Elmore delay of a via chain through sixteen stacked dies

PROBLEM

Sixteen dies are stacked on a base die. A driver in the base die sends a signal up a chain of N = 16 through-silicon vias, one in each stacked die. The upper end of via k is called tier k. Every tier, including the top one, carries an electrostatic-discharge protection load, represented by a constant capacitance Cp to ground. The following data are assumed parameters of a model stack.

Via length: h = 30 µm
Radius of the metal core: a = 1 µm
Thickness of the insulating liner: b = 0.1 µm
Resistivity of the core: ρ = 0.1 Ω·µm
Relative permittivity of the liner: εr = 4
Driver resistance: Rd = 50 Ω
Load at each tier: Cp = 0.5 pF

The driver is an ideal voltage source in series with Rd. The current is uniform over the cross-section of the core. The silicon around the liner is treated as a grounded conductor, and the field in the liner as radial. The resistance R and capacitance C of each via are spread uniformly along its length. The model has no inductance, leakage, bond resistance or coupling to other vias.

The chain is initially uncharged, and the source steps from 0 to V₀ at t = 0. The Elmore delay of a point with voltage v(t) is defined as

T = ∫₀^∞ [1 − v(t)/V₀] dt.

(a) Find R and C.
(b) Derive the Elmore delay to any tier k and to the top of the stack.
(c) Check the result against the transfer function of a distributed line.
(d) Evaluate the delay to the top, its separate contributions, and the skew between the first and last tiers.
(e) The delay to the top must not exceed Tb = 300 ps. Changing one quantity at a time, find the largest allowed Cp, Rd and N.
(f) Decide whether a different core radius, at the same liner thickness, can meet this budget.

SOLUTION

(a) Resistance and capacitance of one via

The core is a cylinder of length h and cross-section πa², so

R = ρh/(πa²) = (0.1 Ω·µm × 30 µm)/(3.14 µm²) = 0.955 Ω.

Let the core carry a charge λ per unit length. By Gauss's law the field in the liner at radius r is λ/(2πε₀εr r). Integration from r = a to r = a + b gives the voltage λ ln(1 + b/a)/(2πε₀εr). Dividing the charge λh by this voltage gives

C = 2πε₀εr h/ln(1 + b/a).

With ε₀ = 0.00885 fF/µm,

C = 6.68 fF/0.0953 = 70.0 fF = 0.0700 pF.

The protection load is therefore 7.14 times the capacitance of the via that feeds it.

(b) Derivation of the delay

Measure the height x in units of the via length. The driver output is at x = 0, tier k is at x = k, and via j occupies j − 1 < x < j. Let v(x,t) be the voltage and i(x,t) the current, counted positive upward. Since x is dimensionless, a slice dx has resistance R dx and capacitance C dx. Ohm's law for the driver and for a slice reads

V₀ − v(0,t) = Rd i(0,t),   ∂v/∂x = −R i(x,t).   (1)

Every capacitance is connected to the source through a finite resistance, and there is no conducting path to ground. The transients therefore decay, and every point ends at the voltage V₀. By charge conservation, the total charge that passes the height x is the final charge on the capacitance Cup(x) lying above that height:

∫₀^∞ i(x,t) dt = V₀ Cup(x).   (2)

Integrate both relations (1) over time, divide by V₀, and use (2) with the definition of T. This gives

T(0) = Rd Cup(0),   dT/dx = R Cup(x).   (3)

Each resistance thus adds a delay equal to its own value times the capacitance that is charged through it.

The driver charges all N vias and all N loads, so

T(0) = Rd N(C + Cp).

Above a point inside via j lie a length N − x of via and the loads at tiers j, j + 1, …, N. There are N − j + 1 such loads, so

Cup(x) = C(N − x) + Cp(N − j + 1).

The mean of x over via j is j − 1/2. Integrating (3) across that via therefore gives

T(j) − T(j − 1) = RC(N − j + 1/2) + RCp(N − j + 1).   (4)

The via's own capacitance enters with weight 1/2, because it is distributed along the resistance. The load at its upper end enters with weight 1, because its charge passes through the whole of R.

Now sum (4) from j = 1 to k. With 1 + 2 + … + k = k(k + 1)/2, the two sums are

Σ(N − j + 1/2) = k(N − k/2),
Σ(N − j + 1) = k[N − (k − 1)/2].

The delay to tier k is

T(k) = Rd N(C + Cp) + RC k(N − k/2) + RCp k[N − (k − 1)/2].   (5)

Setting k = N gives the delay to the top:

T(N) = Rd N(C + Cp) + RC N²/2 + RCp N(N + 1)/2.   (6)

Call the three terms the driver term Td, the via term Tv and the load term Tp. Equations (5) and (6) hold for a linear chain of identical tiers with the elements listed in the problem, for any ratio of Rd to R and of Cp to C.

(c) Check with the transfer function

The impulse response at a point is g(t) = (1/V₀) dv/dt. Since the transients decay exponentially, integration by parts turns the definition of T into T = ∫₀^∞ t g(t) dt. The transfer function H(s) is the Laplace transform of g, and H(0) = 1. Expanding exp(−st) under the integral gives

H(s) = 1 − sT + O(s²),   1/H(s) = 1 + sT + O(s²).

The Elmore delay is thus the coefficient of s in 1/H.

Let U and J be the transforms of voltage and upward current. Along a via they obey dU/dx = −RJ and dJ/dx = −sCU. Put γ² = sRC. At a distance y below a point where the values are U₀ and J₀, with no load in between, the solution is

U = U₀ cosh γy + (RJ₀/γ) sinh γy,
J = (γU₀/R) sinh γy + J₀ cosh γy.   (7)

Take a line of length y that ends in a single load, so that J₀ = sCpU₀. The source voltage is U + RdJ, and division by U₀ gives

1/H = cosh γy + (sRCp/γ) sinh γy + Rd[(γ/R) sinh γy + sCp cosh γy].

With cosh z = 1 + z²/2 + … and sinh z = z + …, the coefficient of s is

T = Rd(yC + Cp) + RC y²/2 + RCp y.

For y = 1 this is (6) with N = 1. For Cp = 0 and y = N it is RdNC + RCN²/2, which is (6) for a stack without loads.

A further check is the limit R = 0. The chain is then a single capacitor N(C + Cp) charged through Rd, with v = V₀[1 − exp(−t/Td)]. The defining integral gives T = Td, as (6) requires. In this limit the voltage reaches V₀/2 at Td ln 2, so the Elmore delay and the half-voltage time are different quantities.

(d) Numerical values

Resistances are taken in Ω and capacitances in pF, so their products are in ps. The total capacitance is

N(C + Cp) = 16 × 0.5700 pF = 9.121 pF.

The three terms of (6) are

Td = 50 Ω × 9.121 pF = 456.0 ps,
Tv = 0.9549 Ω × 0.07004 pF × 128 = 8.6 ps,
Tp = 0.9549 Ω × 0.5 pF × 136 = 64.9 ps.

Their sum is the Elmore delay to the top:

T(N) = 529.5 ps.

The driver term makes up 86.1 % of it, the via term 1.6 % and the load term 12.3 %. Without the protection loads the delay would be RdNC + Tv = 64.6 ps. The loads multiply it by 8.20.

The full chain can be checked numerically with (7). Start above the top load with zero current. At each tier add sCpU to the current, then pass down through the via using (7) with y = 1. At the bottom form U + RdJ and divide by the top voltage to obtain 1/H. For s = 10000 s⁻¹ this gives (1/H − 1)/s = 529.5 ps, in agreement with (6).

Equation (5) gives the delays along the stack:

Driver output: 456.0 ps
Tier 1: 464.7 ps
Tier 4: 487.5 ps
Tier 8: 510.2 ps
Tier 12: 524.2 ps
Tier 16: 529.5 ps

By (4) the steps shrink with height, because less capacitance remains to be charged. The first via adds 8.68 ps and the last adds 0.511 ps.

Define the skew as S = T(N) − T(1). The driver term cancels in this difference, and (5) gives

S = RC(N − 1)²/2 + RCp N(N − 1)/2 = 64.8 ps.   (8)

Changing Rd shifts the Elmore delays of all tiers equally and leaves the skew unchanged.

(e) Meeting the budget

Load. Equation (6) is linear in Cp, with slope

∂T(N)/∂Cp = RdN + RN(N + 1)/2 = 929.9 Ω.

Its value at Cp = 0 was found in (d), so the largest load is

Cp,max = (300 ps − 64.6 ps)/(929.9 Ω) = 0.253 pF.

With this load, (8) gives a skew of 36.5 ps.

Driver. Equation (6) is also linear in Rd, with slope N(C + Cp). Hence

Rd,max = (Tb − Tv − Tp)/[N(C + Cp)] = 226.5 ps/9.121 pF = 24.8 Ω.

The skew stays at 64.8 ps. Even with Rd = 0 the delay to the top would be Tv + Tp = 73.5 ps.

Stack height. Collecting powers of N in (6) gives T(N) = AN² + BN, where

A = R(C + Cp)/2 = 0.272 ps,
B = Rd(C + Cp) + RCp/2 = 28.74 ps.

Both coefficients are positive, so the delay increases with N. It equals the budget at

N = (1/2)[√(B² + 4ATb) − B]/A = 9.57.

The largest allowed stack has 9 dies, with a delay of 280.7 ps. One more die raises the delay to 314.6 ps.

(f) Changing the core radius

A wider core lowers R but raises C. From the formulas of (a), at fixed b and h,

a dR/da = −2R,   a dC/da = Cb/[(a + b) ln(1 + b/a)].

In (6) the terms proportional to R are Tv and Tp, and the coefficient of C is N(Rd + NR/2). The chain rule then gives

a dT(N)/da = N(Rd + NR/2) Cb/[(a + b) ln(1 + b/a)] − 2(Tv + Tp).   (9)

At the given radius the right side is -85.4 ps. At twice that radius, with R, C, Tv and Tp recalculated, it is 70.1 ps. The sign changes from negative to positive, so the delay has a minimum in between. Solving numerically for the zero of (9) gives

a = 1.39 µm,   R = 0.498 Ω,   C = 95.8 fF,   T(N) = 516.6 ps.

This is 2.4 % below the delay of the original design and is still above the budget.

To cover every radius, note that all terms of (6) are positive and that the part RdNCp contains neither R nor C. For any via geometry, therefore,

T(N) > RdNCp = 50 Ω × 16 × 0.5 pF = 400 ps.

This bound exceeds Tb = 300 ps, so no core radius meets the budget. With all sixteen dies retained, the model stack meets it if the load per tier is reduced to Cp,max = 0.253 pF, or if the driver resistance is reduced to Rd,max = 24.8 Ω.

The delay to the top has only a shallow minimum, at a = 1.39 µm, where the fall of Tv + Tp with core radius balances the rise of the driver term Td. The plot shows T(N) and these two parts against a for the original N = 16, b = 0.1 µm, Rd = 50 Ω and Cp = 0.5 pF. At every radius the driver term alone lies above the bound of 400 ps, and hence above the budget of 300 ps.

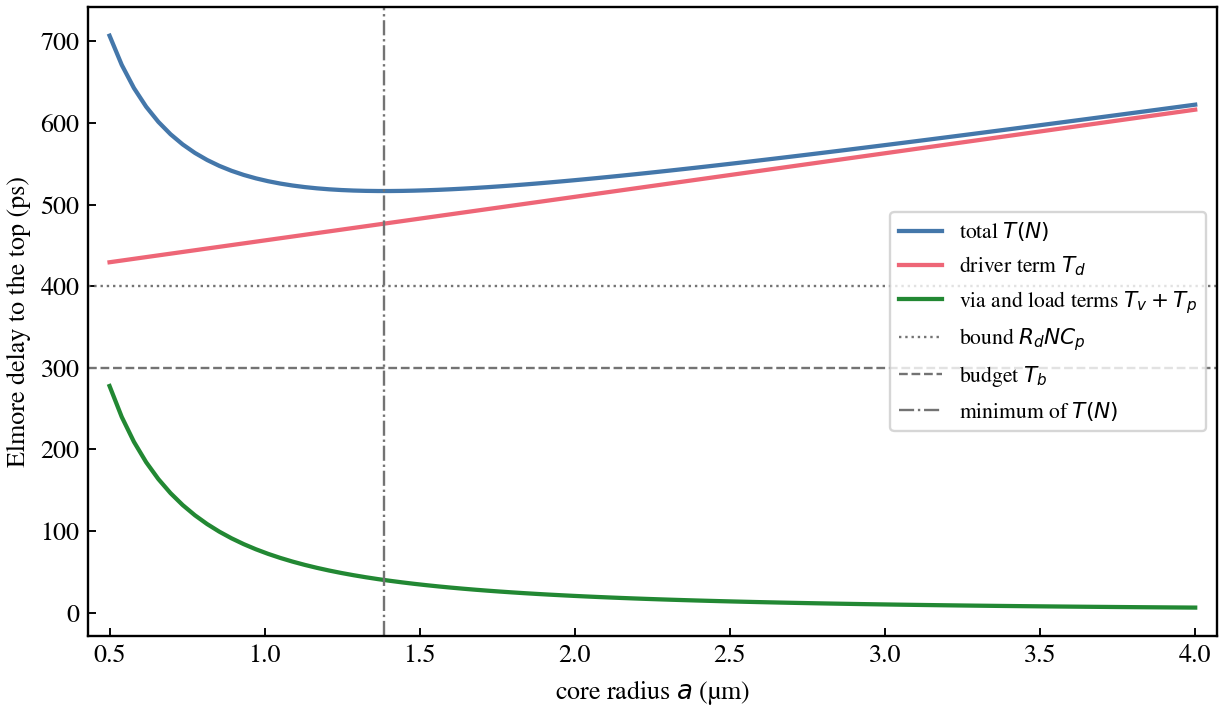

